# Iso-dense bias of coherent images: limits and scaling

## Model and conventions

A mask has amplitude transmission 1 in its spaces and 0 elsewhere. A normally incident plane wave illuminates it. The imaging is scalar, in focus and free of aberrations, and the pupil passes spatial frequencies $|q|<k$ with unit weight, where

$$k=\frac{2\pi\,\mathrm{NA}}{\lambda}.$$

Here $\lambda$ is the vacuum wavelength, lengths are at wafer scale, and lines and spaces are infinitely long. A space prints where the intensity exceeds a threshold of 1/4 of the clear-field intensity. The bias $B$ is the printed width of an isolated space minus its mask width $w$, so $B>0$ means wider.

**Dense reference.** An equal line-space grating has period $2w$. With orders 0 and ±1 in the pupil, its field is

$$E_d(x)=\tfrac12+\tfrac{2}{\pi}\cos\frac{\pi x}{w}.$$

At the edges $x=\pm w/2$ the cosine vanishes, so the intensity is 1/4 and the spaces print at size. The first orders pass for $kw>\pi$, the third orders for $kw>3\pi$, and the even orders are zero. Every odd cosine vanishes at the edges, so the threshold contour stays there when higher orders enter.

**Isolated space.** Filtering its spectrum gives

$$E_i(x)=\frac{2}{\pi}\int_0^k\frac{\sin(qw/2)\cos(qx)}{q}\,dq .$$

At the mask edge,

$$E_i=\frac{\mathrm{Si}(kw)}{\pi},\qquad \frac{dE_i}{dx}=-\frac{2}{\pi}\int_0^k\sin^2\frac{qw}{2}\,dq=-\frac1\pi\left[k-\frac{\sin kw}{w}\right].$$

Setting $E_i=1/2$ to first order in the outward shift of each edge, and counting two edges, gives

$$B=\frac{2[\mathrm{Si}(kw)-\pi/2]}{k-\sin(kw)/w}.$$

## One dimensionless variable

The lengths $B$, $w$ and $1/k$ form two independent ratios. With $u=kw$,

$$kB=b(u)=\frac{2[\mathrm{Si}(u)-\pi/2]}{1-\sin u/u}.$$

Scaling $w$ and $\lambda$ by one factor at fixed NA scales $B$ by that factor. Small $w$, small NA and large $\lambda$ are the same limit, $u\to0$; their opposites give $u\to\infty$.

## Small $u$: no print

For $u\le2\pi$ the weights $\sin(qw/2)/q$ are nonnegative, so $|E_i|$ peaks at the centre, with value $(2/\pi)\,\mathrm{Si}(u/2)$. Printing therefore requires $\mathrm{Si}(u/2)>\pi/4$, or $u>u_0=$ 1.63. The linear formula instead gives

$$b=-\frac{6\pi}{u^2}+\frac{12}{u}+O(1),$$

which moves the edges past the centre as $u\to0$ and so describes no printed width. Between $u_0$ and $\pi$ the isolated space prints, but the grating image is uniform and gives no dense reference.

## Just above the grating limit

Let $t=u-\pi$ and $b_0=2\,\mathrm{Si}(\pi)-\pi=$ 0.562. Expanding numerator and denominator gives

$$b=b_0-\frac{b_0}{\pi}t-\left(\frac1\pi-\frac{2b_0}{\pi^2}\right)t^2+O(t^3).$$

At fixed $k$, the bias initially falls by 0.179 nm per nm of added space width.

## Large $u$

Integration by parts gives $\mathrm{Si}(u)=\pi/2-\cos u/u-\sin u/u^2+O(u^{-3})$. Hence

$$b=-\frac{2\cos u}{u}-\frac{2\sin u\,(1+\cos u)}{u^2}+O(u^{-3}).$$

The leading envelope is $|B|=2/(k^2w)$, proportional to $1/w$, $1/\mathrm{NA}^2$ and $\lambda^2$.

The full contour condition, with edge shift $s/k$, is $\mathrm{Si}(u+s)-\mathrm{Si}(s)=\pi/2$. Since $s=O(1/u)$ and the second derivative of its left side at $s=0$ is $O(1/u)$, the omitted quadratic and cubic terms are $O(u^{-3})$. Both displayed terms therefore also hold for the full contour.

## Crossovers

The bias changes sign where $\mathrm{Si}(u)=\pi/2$. There the full contour also passes through the mask edge. Writing $a_n=(n+\tfrac12)\pi$ and expanding the large-$u$ form gives

$$u_n\approx a_n+\frac{1}{a_n},\qquad n=1,2,\ldots$$

Because $\mathrm{Si}$ falls from $\pi$ to $2\pi$ and rises from $2\pi$ to $3\pi$, the isolated space is wider for $\pi<u<u_1$, narrower for $u_1<u<u_2$, and wider again up to $3\pi$.

For ArF immersion, take an assumed wavelength of 193 nm, NA 1.35 and $w=$ 90 nm. Each of the last three columns varies one parameter and holds the other two at these values. The NA column presumes an immersion medium whose index exceeds the listed NA.

| Crossover | $u$ | $w$ (nm) | NA | $\lambda$ (nm) |
|---|---:|---:|---:|---:|
| Isolated space starts to print | 1.63 | 37.1 | 0.556 | 468 |
| Grating is resolved | 3.14 | 71.5 | 1.07 | 243 |
| First sign change, $u_1$ | 4.89 | 111 | 1.67 | 156 |
| Second sign change, $u_2$ | 7.97 | 181 | 2.72 | 95.8 |

## Numbers for the setting

The 90 nm space has $u=$ 3.96, between the grating limit and the first sign change. It prints wider by 7.52 nm to first order in the edge shift. The expansion about $\pi$ gives 9.48 nm through its linear term and 6.40 nm through its quadratic term.

Biases at the same NA and wavelength:

| $w$ (nm) | $u$ | First order in shift (nm) | Full contour (nm) | Two-term large-$u$ form (nm) |
|---:|---:|---:|---:|---:|
| 90 | 3.96 | 7.52 | 7.47 | 8.56 |
| 150 | 6.59 | −6.93 | −6.87 | −7.20 |
| 300 | 13.2 | −3.06 | −3.06 | −3.09 |

The negative bias in the second row means that this isolated space prints narrower than its dense counterpart.

Mask width $w$ is varied from just above the grating limit to 300 nm, at fixed NA 1.35 and $\lambda=$ 193 nm, and the bias is plotted for the full contour and both approximations. The bias alternates in sign with shrinking swings. The first-order result stays close to the full contour and crosses zero at the same widths, while the large-$u$ form is visibly off for the narrowest spaces and merges with the other two as $w$ grows.

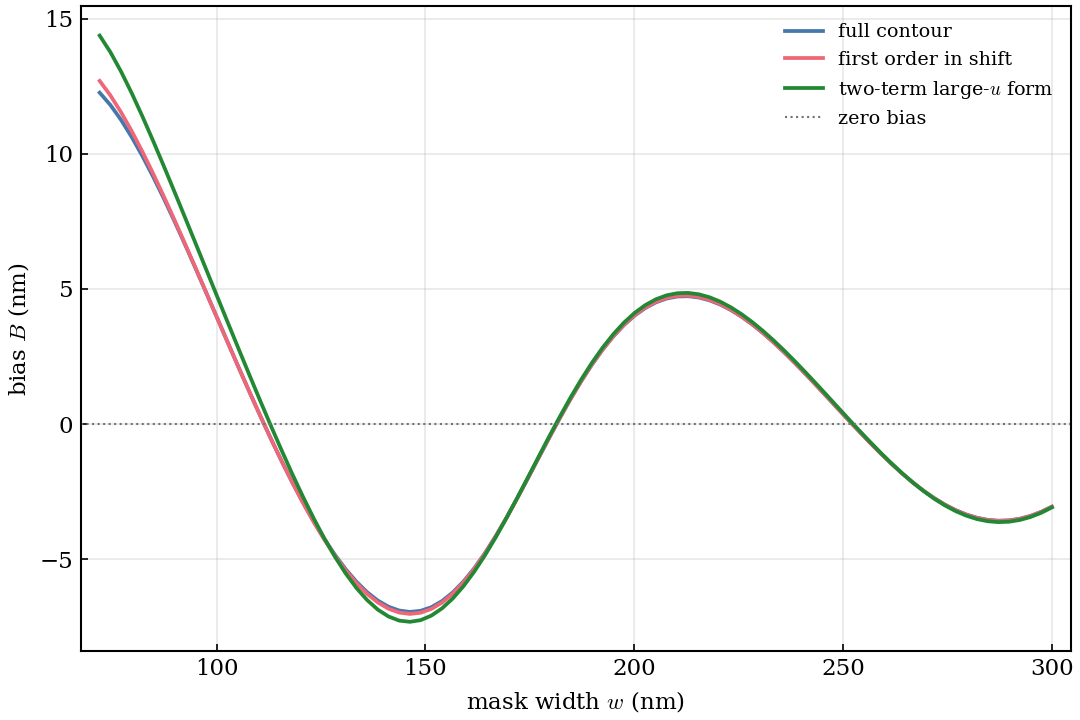

